A point defect in a crystal is usually computed in a periodic supercell, so it is surrounded by copies of itself. The distance $d$ to the nearest copy is the length of the shortest nonzero vector of the supercell lattice. Here the crystal is β-Ga₂O₃, with rounded lattice constants $a=1.22$, $b=0.30$, $c=0.58$ nm and an angle of 104° between $a$ and $c$. Everything plotted is geometry.

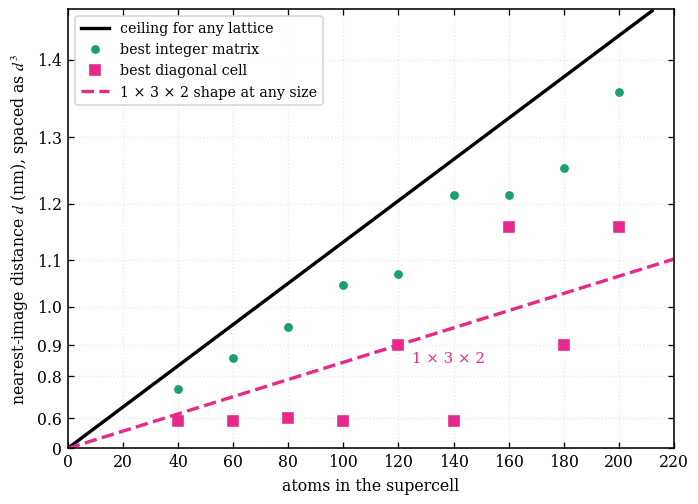

**Why straight lines?** Stretch a cell without changing its shape and $d^3$ grows in proportion to the volume $V$, hence to the number of atoms. The vertical axis is spaced as $d^3$, so each fixed shape becomes a straight line through the origin. A steeper line means a better shape.

**Why is there a steepest line?** Place a sphere of diameter $d$ on every lattice point. The spheres may touch but not overlap, so asking for the largest $d$ at given $V$ is asking for the densest lattice packing. That is face-centred cubic, with $V=d^3/\sqrt2$ per point. The black line is therefore $d^3=\sqrt2\,V$.

**Why do the squares jump?** A diagonal cell has edges $pa$, $qb$, $rc$ with whole numbers $p,q,r$. The conventional cell holds 20 atoms, so the total is $20\,pqr$, and the available shapes depend on how $pqr$ factorizes. At 140 atoms the product is 7, a prime. One edge takes the whole factor and the others stay single, so $d$ can't exceed $c$. At 160 atoms the product is 8, and $1\times4\times2$ gives edges of 1.22, 1.20 and 1.16 nm, almost a cube. Now compare the squares at 120 and 180 atoms. Going from $1\times3\times2$ to $1\times3\times3$ lengthens only $c$, while the limit is $3b$. The extra 60 atoms leave the height unchanged, and the square drops below the dashed line.

Even perfect factors would not bring a square to the black line. No edge may be shorter than $d$, so $d^3\le(pa)(qb)(rc)=V/\sin104^\circ\approx1.03\,V$. That is $1.03/1.41\approx73\%$ of the black line's height, measured with a ruler from the bottom axis.

**Why do the teal points do better?** A general integer matrix allows edges that combine crystal axes. At 120 atoms the best cell replaces the short repeat $3b$ by $3b+c$. Since $b\perp c$, the shortest vector becomes $\sqrt{0.90^2+0.58^2}=1.07$ nm. Tilted edges also permit shapes closer to face-centred cubic, which lifts the 73% limit. The points still scatter, because each size offers only a finite list of lattices.

**Now leave the plot.** How many atoms are needed to hold the copies at least 2 nm apart? The axis stops well short of that, but doubling all three edges of any cell doubles $d$ and multiplies the atoms by eight. The answer can therefore be read at half the distance, along the 1.0 nm gridline.

1. *Lower bound.* Follow that gridline to the black line, read the number of atoms there and multiply by eight. You get about 550. No supercell of this crystal with fewer atoms can do the job, whatever its matrix.

2. *A cell that works.* Continue to the first teal point lying above the gridline. Doubling its integer matrix gives another integer matrix, so the enlarged cell really exists. Eight times its atom count is 800, and its $d$ is slightly more than required.

The smallest suitable cell thus has between about 550 and 800 atoms, found without searching a single lattice of that size.

3. *The price of staying diagonal.* Each edge must separately reach 2 nm, which takes at least $2a$, $7b$ and $4c$. The count is $20\times2\times7\times4=1120$ atoms. The shortest vector of this cell is $7b=2.1$ nm, so it does qualify, and no smaller diagonal cell can.

Allowing a general matrix therefore saves at least 320 atoms at this separation. The same construction works for other targets: halve the distance, read across, and multiply by eight.